# The rim term in Euler's ring-size theorem, worked for a germania bilayer

A large connected planar network with mean coordination $z>2$ has mean ring size $2z/(z-2)$, which is six for a three-connected sheet. The assumption I examine sits in the word "large": the rim of the network is left out of the count. I locate the step that uses it, restore the rim, and evaluate the resulting shift for finite patches of a model germania bilayer.

## Model and conventions

My model bilayer consists of two mirror-image sheets of corner-sharing GeO$_4$ tetrahedra, parallel to a flat metal support. Each Ge atom has three bridging oxygens within its own sheet and one that links it to its partner in the other sheet. Projected onto the support, each Ge pair becomes one vertex and each pair of in-sheet oxygens becomes one edge. I assume that no edges cross and that the support adds none. The linking oxygen projects onto a vertex, so the coordination that enters the theorem is the in-plane value three, although each Ge atom has four oxygen neighbours.

A *ring* is a face of this plane graph, and its size $n$ is the number of vertices around it. A *patch* is a finite set of rings together with their vertices and edges. It can represent an island, or the part of a continuous film selected for counting. Its *rim* consists of the edges that belong to a single ring of the patch, and I take the rim to be a set of disjoint closed loops.

A patch has $V$ vertices, $E$ edges and $F$ rings. Its rim has $P$ edges and therefore $P$ vertices. I write $\chi$ for the number of connected pieces minus the number of holes, so that $\chi=1$ for a single island without holes. Neither the holes nor the exterior count as rings.

## Where the assumption enters

For this step I allow any vertex coordinations, with mean $z=2E/V$. Euler's formula for a plane graph gives

$$V-E+F=\chi. \tag{1}$$

When I add up the ring sizes, each interior edge is counted twice and each rim edge once:

$$\sum_{\text{rings}} n=2E-P. \tag{2}$$

Dividing (2) by the $F$ of (1), I get the mean ring size of the patch,

$$\langle n\rangle=\frac{2E-P}{E-V+\chi}=\frac{2\,(z-P/V)}{z-2+2\chi/V}. \tag{3}$$

The theorem follows on dropping $P/V$ and $\chi/V$. These two omissions amount to one assumption. Each piece and each hole contributes one rim loop of at least three edges, so $|\chi|\le P/3$, and $P/V\to0$ removes both terms. With $z$ tending to a value above two, (3) then tends to $2z/(z-2)$.

A large $V$ is not sufficient. A single row of $F$ squares has $V=2F+2$ and $E=3F+1$, so $z\to3$ as the row grows, yet its mean ring size stays at four. Every vertex of this row lies on the rim, and (3) with $P/V=1$ gives four.

## Restoring the rim

I now take every interior vertex to be three-connected, and every rim vertex to have either three edges, one of them running into the patch, or two. I call the numbers of these two kinds of rim vertex $b_3$ and $b_2$. On an island of the model bilayer, a two-connected vertex is a Ge pair whose third in-sheet oxygens are non-bridging. Counting rim vertices and edge ends gives

$$P=b_2+b_3,\qquad 2E=3(V-b_2)+2b_2.$$

Substitution into (1) and (2) yields

$$F=\frac{V-b_2}{2}+\chi,\qquad \sum_{\text{rings}}n=3(V-b_2)+b_2-b_3.$$

The bulk quantity $V$ cancels in the combination $6F-\sum n$. I call this combination the ring charge $Q$ of the patch:

$$Q\equiv\sum_{\text{rings}}(6-n)=6\chi+b_3-b_2. \tag{4}$$

The corrected theorem is therefore

$$\boxed{\;\langle n\rangle=6-\frac{6\chi+b_3-b_2}{F}\;} \tag{5}$$

No expansion went into (5). A rearrangement of the interior that preserves three-connectedness, the rim and the number of rings leaves $\langle n\rangle$ unchanged. Since $|b_3-b_2|\le P$ and $6|\chi|\le2P$, I also have the bound

$$|Q|\le 3P,\qquad |\langle n\rangle-6|\le \frac{3P}{F}. \tag{6}$$

To check the signs I take a central $m$-ring surrounded by $m$ rings of size $l$. Its rim has $b_3=m$ and $b_2=m(l-4)$, so the right side of (4) is $6+5m-ml$. The direct sum over rings, $(6-m)+m(6-l)$, is the same. If I declare the central ring a hole, $\chi$ falls to zero and $b_3$ rises to $2m$, and both sides become $m(6-l)$.

### Three contributions that can cancel

Putting $z=3-b_2/V$ into (3) and expanding in $P/V$ separates the correction into parts:

$$\langle n\rangle-6=\frac{4b_2}{V}-\frac{2P}{V}-\frac{12\chi}{V}+O\!\left(\frac{P^2}{V^2}\right). \tag{7}$$

The first term comes from the lowered mean coordination, the second from the rim edges being counted once, and the third from Euler's constant $\chi$. Inserting the patch's own $z$ into $2z/(z-2)$ retains the first term and loses the other two.

A hexagonal honeycomb flake with $k\ge2$ rings along each side shows what that loss costs. It has

$$V=6k^2,\quad F=3k(k-1)+1,\quad b_2=6k,\quad b_3=6(k-1).$$

Equation (4) gives $Q=0$, as it must for a patch made of hexagons. The flake's mean coordination is $z=3-1/k$, however, and so

$$\frac{2z}{z-2}=6+\frac{4}{k-1}. \tag{8}$$

The whole excess over six in (8) is spurious. The true shift depends on the imbalance between the two kinds of rim vertex, which the length of the rim does not fix. To obtain its size I need a rule for how the rim is made.

## Patches cut from a disordered sheet

I assume an infinite, statistically homogeneous, three-connected parent sheet. Its rings are convex polygons of bounded size, and all projected edges have the same length $a$. A fraction $p_n$ of the rings have size $n$, and their mean area is $A_n$. The number of rings per unit area is then $1/\bar A$, with $\bar A=\sum_n p_nA_n$.

I place a disc of radius $R$, larger than any ring diameter, at a position independent of the network. Two rules turn the disc into a patch:

- The **inner rule** (sign $-$) keeps the rings that lie wholly inside the disc.
- The **outer rule** (sign $+$) keeps every ring that meets the disc.

Either rule gives a rim of disjoint loops, because a three-connected vertex touches either zero or two rim edges.

For a given ring, let $W$ be the area of the set of centroid positions at which the ring is kept. By homogeneity, the expected number of $n$-rings in the patch is

$$N_n=\frac{p_nW_n}{\bar A}, \tag{9}$$

where $W_n$ is the mean of $W$ over rings of size $n$.

**Outer rule.** The allowed centroid positions fill the inverted ring enlarged by a distance $R$ in all directions. Steiner's formula for a convex figure of perimeter $na$ and area $A$ gives

$$W^{+}=\pi R^2+naR+A.$$

**Inner rule.** I put the centroid at distance $s$ from the centre of the disc, in direction $\theta$. A vertex whose offset from the centroid has components $v_\parallel$ along this direction and $v_\perp$ across it lies in the disc if

$$s\le\sqrt{R^2-v_\perp^2}-v_\parallel .$$

The largest $v_\parallel$ among the vertices is the support function $h(\theta)$ of the ring, and the vertex that attains it has $v_\perp=h'(\theta)$. Expanding the square root for that vertex gives

$$s_{\max}\simeq R-h-\frac{h'^2}{2R}.$$

Another vertex can set the limit within angular intervals of width $O(a/R)$ around the edge normals. There it changes $s_{\max}$ by $O(a^2/R)$, and hence the area by $O(a^3/R)$. The allowed area is thus

$$W^{-}=\frac12\int_0^{2\pi}s_{\max}^2\,d\theta=\pi R^2-R\int_0^{2\pi}h\,d\theta+\frac12\int_0^{2\pi}(h^2-h'^2)\,d\theta+O\!\left(\frac{a^3}{R}\right).$$

For a convex figure, $\int h\,d\theta$ is the perimeter, by Cauchy's formula, and $\tfrac12\int(h^2-h'^2)\,d\theta$ is the area. Both rules therefore take the form

$$W_n^{\pm}=\pi R^2\pm naR+A_n, \tag{10}$$

with a remainder $O(a^3/R)$ for the inner rule.

### The first correction

The parent sheet itself has mean ring size six. To see this, I note that the rim stays within a bounded distance of the circle, so the expected $P$ grows no faster than $R$. By (6), the expected charge $\sum_n(6-n)N_n$ then has no term in $R^2$, and (9) and (10) require $\sum_n np_n=6$.

I define the variance of ring size and its covariance with ring area by

$$\mu_2=\sum_n p_n(n-6)^2,\qquad K=\sum_n p_n(n-6)A_n.$$

I pool the rings from many placements of the disc, so that the mean ring size is $\sum_n nN_n/\sum_n N_n$, and I call its excess over six $\delta_\pm$. Equations (9) and (10) give the expected ring number and charge per patch:

$$\bar F_\pm=\frac{\pi R^2\pm6aR+\bar A}{\bar A},\qquad \bar Q_\pm=-\frac{\pm\mu_2aR+K}{\bar A}. \tag{11}$$

Here I have used $\sum_n p_n\,n(n-6)=\mu_2$. The shift is their ratio with the sign reversed:

$$\delta_\pm=-\frac{\bar Q_\pm}{\bar F_\pm}=\frac{\pm\mu_2aR+K}{\pi R^2\pm6aR+\bar A}. \tag{12}$$

Expanding in $a/R$, I find

$$\boxed{\;\delta_\pm=\pm\frac{\mu_2\,a}{\pi R}+\frac{K-6\mu_2a^2/\pi}{\pi R^2}+O\!\left(\frac{a^3}{R^3}\right)\;} \tag{13}$$

The first correction is proportional to the variance of the ring sizes. Disorder, which drops out of the infinite-sheet mean, thus returns at order $1/R$. The sign follows from (10): a ring with a longer perimeter is more likely to be crossed by the circle, so the inner rule preferentially discards large rings and the outer rule preferentially admits them. For a honeycomb parent, $\mu_2=K=0$ and the shift vanishes at every radius.

## Size of the correction in the model bilayer

I assume a projected Ge–Ge distance $a$ of 0.3 nm and the following ring fractions, chosen to have mean six.

| $n$ | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|
| assumed $p_n$ | 0.04 | 0.27 | 0.40 | 0.23 | 0.06 |

For the mean areas I take $A_n=f\,na^2/[4\tan(\pi/n)]$, a fixed fraction $f$ of the area of the regular polygon, with an assumed $f$ of 0.95. All the numbers below belong to this model.

These inputs give a variance $\mu_2$ of 0.90, a mean ring area $\bar A$ of 0.228 nm² and a covariance $K$ of 0.0744 nm². The length $\mu_2a/\pi$ that sets the first correction is 0.0859 nm, and it does not depend on $f$. In the table, the ring numbers come from (11), the first-order column from (13), and the last two columns from (12).

| $R$ (nm) | $\bar F_-$ | $\bar F_+$ | $\mu_2a/\pi R$ | $\delta_-$ | $\delta_+$ |
|---|---|---|---|---|---|
| 2 | 40.3 | 71.8 | 0.0430 | −0.0506 | 0.0375 |
| 5 | 306 | 385 | 0.0172 | −0.0183 | 0.0162 |
| 10 | 1300 | 1460 | 0.00859 | −0.00886 | 0.00835 |
| 20 | 5350 | 5660 | 0.00430 | −0.00436 | 0.00423 |

At a radius of 5 nm, the pooled mean ring size is 5.982 under the inner rule and 6.016 under the outer rule. The first-order shift is 0.286 % of six. The inner-rule patch carries an expected charge of 5.59, spread over 306 rings. The first-order shift falls below 0.01 once the radius exceeds 8.59 nm.

The second-order term of (13) is the same for both rules, and it is negative for these inputs. It therefore enlarges the magnitude of $\delta_-$ and reduces that of $\delta_+$. Its magnitude relative to the first-order term is 14.9 % at 2 nm and 5.94 % at 5 nm.

The disc radius $R$ runs from 2 to 20 nm in the plot, where I compare the shifts $\delta_\pm$ of (12) with the first-order terms $\pm\mu_2a/\pi R$, holding $a$ at 0.3 nm, $f$ at 0.95 and the ring fractions at their assumed values. The two rules approach the infinite-sheet mean from opposite sides. Each shift lies below its first-order curve, and the gap closes quickly as the disc grows.

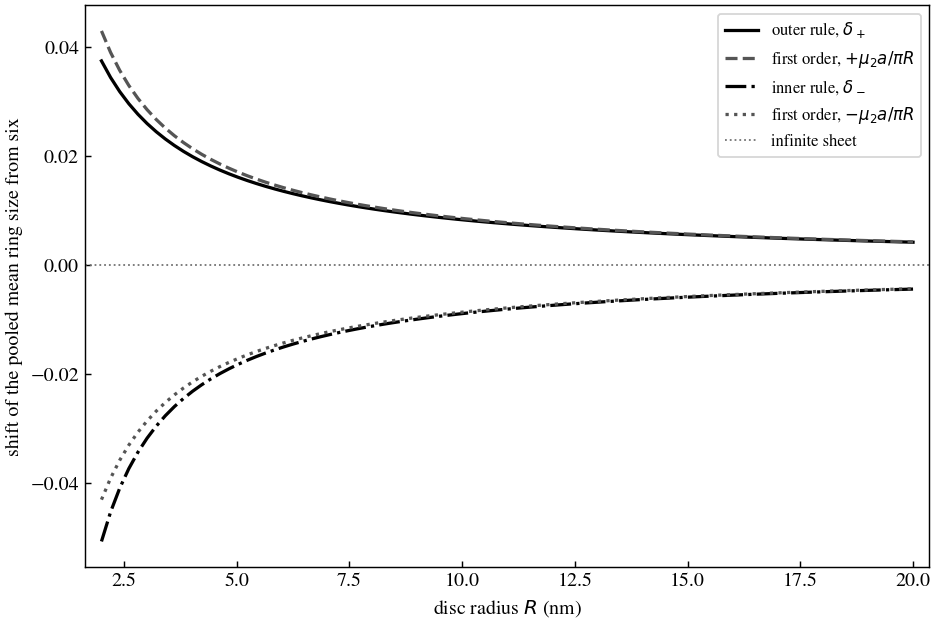

For comparison I take the honeycomb flake with $k$ equal to 11, whose 331 rings lie between the two ring numbers for the radius of 5 nm. Equation (8) assigns it an excess of 0.40, although its true excess is zero. This error is 23 times the first-order shift of the disordered patch. At this patch size, using the patch's own $z$ in the infinite-sheet formula produces an error larger than the rim effect I am trying to describe.

## Consequences for counting rings

Equation (5) applies to any patch with a three-connected interior and a rim of disjoint loops whose vertices have two or three edges. A count of the two kinds of rim vertex, with the numbers of pieces, holes and rings, fixes the mean ring size without any knowledge of the individual ring sizes.

Equations (11) to (13) need the further premises of a homogeneous parent sheet, convex rings of bounded size with equal edges, and a circular cut independent of the network, and they describe the mean pooled over cuts. Under these premises, a pooled mean that differs from six by $\pm\mu_2a/\pi R$ arises in a sheet with no coordination defect at all.

The same premises give two ways to remove the shift. Averaging the inner and outer results cancels the $1/R$ term of (13) and leaves −0.0010 at a radius of 5 nm. Keeping each ring whose centroid lies in the disc makes $W_n=\pi R^2$ for every $n$, and (9) then gives a pooled mean of six at every radius.